Appendix. Precursor survival across a hot reacting boundary layer

Premises and conventions

A dilute precursor diffuses through a stagnant gas layer to a hot wall and decomposes on the way. The coordinate y is measured from the wall into the gas: the wall is at y = 0 and the bulk edge of the layer at y = d. The following premises define the problem.

1. The state is steady and depends on y alone. Gas velocity normal to the wall and thermal diffusion are set to zero inside the layer.

2. The total molar density n and the diffusivity D are replaced by constants for the whole layer. With x the precursor mole fraction, C = n x, and the flux in the direction of increasing y is J = −D dC/dy.

3. Decomposition in the gas is irreversible and first order, with rate constant k(T) = A exp(−E/(RT)). Here A is constant, E > 0 is a molar activation energy and R is the gas constant.

4. The temperature falls linearly from Tₛ at the wall to Tₛ − ΔT at the bulk edge, with 0 < ΔT < Tₛ:

T(y) = Tₛ − ΔT y/d.

5. The bulk edge is held at C(d) = C₀ > 0. The wall takes up no precursor, so J(0) = 0 and therefore C′(0) = 0. A prime denotes d/dy.

The quantity sought is the intact fraction at the wall, φ = C(0)/C₀. By premise 2 it is also the ratio of the wall mole fraction to the bulk mole fraction.

Step 1. The rate constant as a function of position

Let kₛ = k(Tₛ). The temperature profile gives the identity

1/T − 1/Tₛ = (Tₛ − T)/(Tₛ T) = ΔT y/(d Tₛ T).

Replacing T by Tₛ in the last denominator linearises 1/T about the wall. The Arrhenius law then becomes

k(y) = kₛ exp(−y/L), L = R Tₛ² d/(E ΔT).

The length L is the distance over which this rate constant falls by a factor e. The replacement is a further premise of the closed form; Step 5 derives the direction of its effect.

Step 2. The balance equation

In a steady state, the difference in flux across a thin slice equals the loss by reaction in it, so dJ/dy = −k C. Inserting J = −D C′ with constant D gives

C″ = (kₛ/D) exp(−y/L) C, 0 < y < d.

Step 3. Transformation to Bessel's equation

Introduce the dimensionless variable

s = 2L (kₛ/D)^(1/2) exp(−y/(2L)).

Its derivative is ds/dy = −s/(2L). Hence d/dy = −(1/(2L)) s d/ds, and applying this operator twice gives

C″ = (1/(4L²)) s d/ds (s dC/ds).

The definition of s also gives (kₛ/D) exp(−y/L) = s²/(4L²). The balance equation therefore reads

s d/ds (s dC/ds) = s² C,

or, after expansion of the left side,

s² d²C/ds² + s dC/ds − s² C = 0.

This is the modified Bessel equation of order zero. Its general solution is

C = a I₀(s) + b K₀(s),

with constants a and b. The two ends of the layer correspond to

wall: s = z = 2L (kₛ/D)^(1/2),
bulk edge: s = w = z exp(−d/(2L)).

Step 4. Boundary conditions and the intact fraction

The derivatives of the Bessel functions are I₀′(s) = I₁(s) and K₀′(s) = −K₁(s). Since ds/dy is nonzero at the wall, C′(0) = 0 requires dC/ds = 0 at s = z:

a I₁(z) − b K₁(z) = 0.

This is satisfied by a = g K₁(z) and b = g I₁(z), with one remaining constant g. Thus

C = g [K₁(z) I₀(s) + I₁(z) K₀(s)].

The bulk condition fixes g:

g = C₀/[K₁(z) I₀(w) + I₁(z) K₀(w)].

The denominator is positive because all four functions are positive for positive argument. The concentration at the wall is

C(0) = g [K₁(z) I₀(z) + I₁(z) K₀(z)].

To evaluate this bracket, define P(s) = I₀(s) K₁(s) + I₁(s) K₀(s) = I₀′K₀ − I₀K₀′. Both I₀ and K₀ obey (s f′)′ = s f, where the prime now means d/ds. Therefore

(sP)′ = (sI₀′)′K₀ − I₀(sK₀′)′ = s I₀K₀ − s I₀K₀ = 0,

since the two products s I₀′K₀′ cancel. The product sP is thus constant. As s → 0, I₀ → 1, s K₁ → 1 and s I₁K₀ → 0, so the constant is 1 and P(z) = 1/z. It follows that C(0) = g/z, and

φ = 1/[z K₁(z) I₀(w) + z I₁(z) K₀(w)].

This is the intact fraction at the wall under the stated premises.

Step 5. An integral form, a bound and the effect of linearisation

Let u(y) = C(y)/C(0), so that u(0) = 1, u′(0) = 0 and φ = 1/u(d). For a general continuous rate constant k(y) ≥ 0, two integrations of u″ = (k/D) u from the wall give

u(y) = 1 + ∫₀^y (y − t) [k(t)/D] u(t) dt.

Repeated insertion of the right side for u produces a series whose terms are nonnegative. If k ≤ kₛ, the term containing m factors of k is at most (kₛ y²/D)^m/(2m)!, so the series converges. Two consequences follow.

First, u ≥ 1. Keeping the first two terms of the series for k = kₛ exp(−y/L) gives u(d) ≥ 1 + S, where

S = (kₛ/D) ∫₀^d (d − t) exp(−t/L) dt
  = (kₛ/D) [L d − L² (1 − exp(−d/L))].

Hence φ ≤ 1/(1 + S). The later terms contain at least two factors of kₛ, so for kₛ → 0 at fixed D, L and d the intact fraction is φ = 1 − S + O(kₛ²).

Second, each term of the series grows or stays the same when k is raised at any position. Because T ≤ Tₛ, the identity in Step 1 gives

1/T − 1/Tₛ ≥ ΔT y/(d Tₛ²).

The linearised rate constant is therefore at least as large as the Arrhenius rate constant throughout the layer. It makes u(d) larger and φ smaller. With all other premises unchanged, the closed form is a lower bound on the intact fraction for the unlinearised Arrhenius law.

Numerical illustration: a model for tertiarybutylphosphine

Consider a model precursor in the role of tertiarybutylphosphine in a low-pressure stagnation layer. The layer has thickness d = 10 mm, wall temperature Tₛ = 900 K and temperature drop ΔT = 400 K. Three parameters are assumed: activation energy E = 150 kJ/mol, wall rate constant kₛ = 500 s⁻¹ and diffusivity D = 20 cm²/s. The results below belong to this model and are not measured properties of tertiarybutylphosphine.

The decay length of the rate constant is

L = R Tₛ² d/(E ΔT) = 1.12 mm.

The two Bessel arguments are

z = 2L (kₛ/D)^(1/2) = 1.12,
w = z exp(−d/(2L)) = 0.0130.

The two terms in the denominator of φ are

z K₁(z) I₀(w) = 0.552,
z I₁(z) K₀(w) = 3.27.

Their sum is 3.82, and its reciprocal is

φ = 0.261.

The integral bound provides a check: S = 2.49, so φ cannot exceed 1/(1 + S) = 0.286, and the value found lies below this limit.

The intact fraction and its upper bound nearly coincide when decomposition is slow, but φ falls below the bound by a growing factor as the wall rate constant rises. Both are plotted against kₛ on logarithmic axes, with d = 10 mm, Tₛ = 900 K, ΔT = 400 K, E = 150 kJ/mol and D = 20 cm²/s held fixed. The vertical line marks the model value kₛ = 500 s⁻¹.

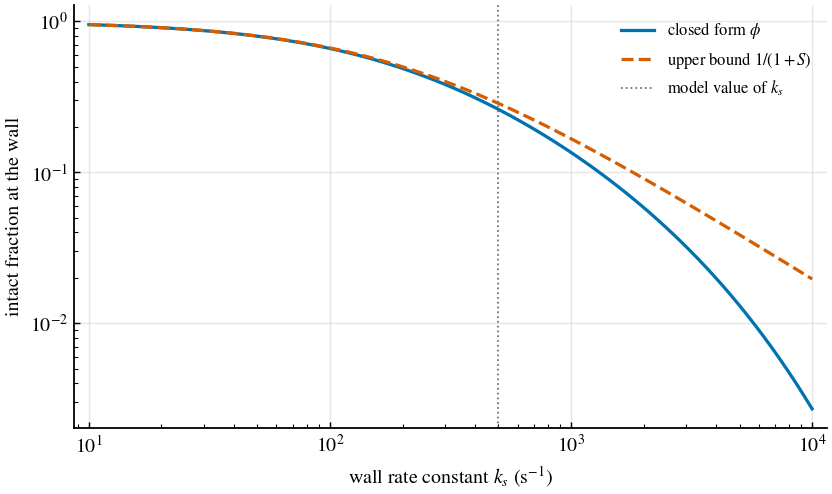

The effect of linearisation can be evaluated for the same parameters. Divide the layer into N = 100 equal intervals of width δ = d/N, with yₘ = mδ and Cₘ the concentration at yₘ. The central-difference form of the balance is

Cₘ₊₁ − 2Cₘ + Cₘ₋₁ = [δ² k(yₘ)/D] Cₘ, m = 0, …, N − 1.

The zero wall gradient is imposed by C₋₁ = C₁, and the bulk condition by setting the concentration at y = d to C₀. With the linearised rate constant this system gives φ = 0.26. With the Arrhenius rate constant evaluated at T(y) it gives φ = 0.28. The second value is the larger one, as the comparison in Step 5 requires.

For the assumed parameters, the closed form thus gives a precursor concentration at the wall equal to 26.1 percent of its bulk value.